## Rate constant and silanol content from a gel time

A fully hydrolysed tetraethoxysilane sol is prepared for a low-permittivity silica film. Each monomer, Si(OH)₄, carries $f=4$ silanol groups. At $t=0$ hydrolysis is complete and no condensation has occurred. Temperature and volume then stay constant.

### Problem

The following values were made for this exercise and rounded as data are. The uncertainties are independent standard uncertainties, and the clock times of the silanol readings are taken as free of error.

| Quantity | Value | Standard uncertainty |
|---|---:|---:|
| Silanol concentration $a_1$ at $t_1=$ 4000 s | 6700 mol m⁻³ | 130 mol m⁻³ |
| Gel time $t_g$ | 10100 s | 300 s |
| Silanol concentration $a_2$ at $t_2=$ 8000 s | 5650 mol m⁻³ | 110 mol m⁻³ |

Infer the initial silanol concentration $a_0$ and the rate constant $k$ from the first two rows, with their uncertainties. Use the third row as a check.

### Model

Condensation joins two silanols into one Si–O–Si bond. The constant $k$ is defined by the loss of silanol,

$$\frac{da}{dt}=-ka^2,\qquad a(t)=\frac{a_0}{1+ka_0t},$$

so the consumption of two groups per bond is already contained in $k$. The reacted fraction of groups is

$$p=1-\frac{a}{a_0}=\frac{ka_0t}{1+ka_0t}.$$

All groups are assumed equally reactive, whatever the state of their neighbours, and clusters are assumed free of loops. Start from a randomly chosen monomer. It has on average $fp$ bonded neighbours. Each monomer reached through a bond has $f-1$ other groups, which lead on average to $(f-1)p$ further monomers. The mean number of monomers in the cluster is therefore

$$N=1+fp\sum_{n=0}^{\infty}[(f-1)p]^n=\frac{1+p}{1-(f-1)p},\qquad (f-1)p<1.$$

It diverges at $p_c=1/(f-1)$, which defines the gel point. Since $ka_0t=p/(1-p)$,

$$t_g=\frac{1}{(f-2)ka_0},\qquad f>2.$$

For $f=4$, one third of the silanols have reacted at gelation. Here $a_0$ counts silanol groups; the initial monomer concentration is $a_0/f$.

### Inversion

The gel time fixes the product $ka_0=1/[(f-2)t_g]$. Inserting this product into $a_1=a_0/(1+ka_0t_1)$ gives

$$a_0=a_1\left[1+\frac{t_1}{(f-2)t_g}\right],\qquad
k=\frac{1}{a_1[(f-2)t_g+t_1]}.$$

The data yield $a_0=$ 8030 mol m⁻³, hence a monomer concentration of 2010 mol m⁻³, and $k=$ 6.17 × 10⁻⁹ m³ mol⁻¹ s⁻¹.

### Propagation of errors

Let $\delta_a=\delta a_1/a_1$ and $\delta_t=\delta t_g/t_g$ be small relative errors, and define

$$w=\frac{t_1}{(f-2)t_g+t_1}.$$

Differentiating the logarithms of the two solutions gives, to first order,

$$\frac{\delta a_0}{a_0}=\delta_a-w\,\delta_t,\qquad
\frac{\delta k}{k}=-\delta_a-(1-w)\,\delta_t.$$

With relative standard uncertainties $\sigma_a$ and $\sigma_t$ of the two independent data, the variances and covariance of the relative errors are

$$\sigma_{a_0}^2=\sigma_a^2+w^2\sigma_t^2,\qquad
\sigma_k^2=\sigma_a^2+(1-w)^2\sigma_t^2,$$

$$\operatorname{cov}\left(\frac{\delta a_0}{a_0},\frac{\delta k}{k}\right)=-\sigma_a^2+w(1-w)\sigma_t^2.$$

Here $w=$ 0.165. The standard uncertainty of $a_0$ is 160 mol m⁻³, or 2.0 percent. That of $k$ is 1.9 × 10⁻¹⁰ m³ mol⁻¹ s⁻¹, or 3.1 percent. Their correlation coefficient is −0.40.

The negative correlation matters when the parameters are used together. Adding the two relative errors gives $-\delta_t$: the error of $a_1$ cancels from $ka_0$. The product thus has a relative uncertainty of 3.0 percent, whereas omitting the covariance would give 3.7 percent.

The time of the silanol reading also shifts the balance of errors. For $0<t_1<t_g$ and $f=4$, $w$ rises with $t_1$ but stays below $1/3$. At fixed $\sigma_a$ and $\sigma_t$, a later reading therefore lowers $\sigma_k$ and raises $\sigma_{a_0}$. Since $1-w>w$, $k$ has the larger relative uncertainty throughout this interval.

Reading time $t_1$ runs from 0 to $t_g$ in the plot of $\sigma_k$ and $\sigma_{a_0}$, with $t_g=$ 10100 s, $\sigma_a=$ 1.9 percent and $\sigma_t=$ 3.0 percent held fixed. Across this interval $\sigma_k$ falls from 3.5 to 2.8 percent, while $\sigma_{a_0}$ rises only from 1.9 to 2.2 percent.

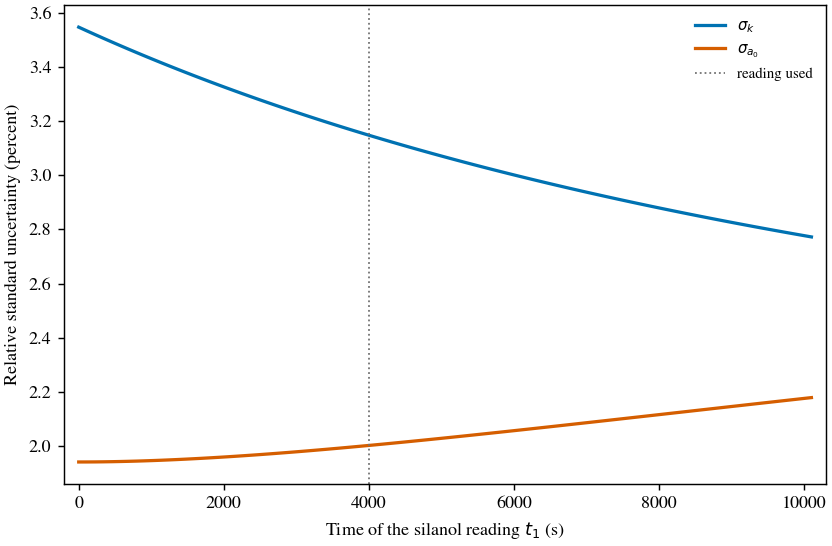

### Check with the second reading

The inferred parameters predict

$$a(t_2)=a_1\frac{(f-2)t_g+t_1}{(f-2)t_g+t_2}.$$

With $w_2=t_2/[(f-2)t_g+t_2]$, the relative error of this prediction is $\delta_a+(w_2-w)\delta_t$, so its relative variance is $\sigma_a^2+(w_2-w)^2\sigma_t^2$.

The prediction is 5750 mol m⁻³ with a standard uncertainty of 110 mol m⁻³. The reading minus the prediction is −100 mol m⁻³. The combined standard uncertainty of this difference, including that of $a_2$, is 160 mol m⁻³. The difference lies within one combined standard uncertainty, so the third datum is consistent with the inferred pair $(a_0,k)$ at that level.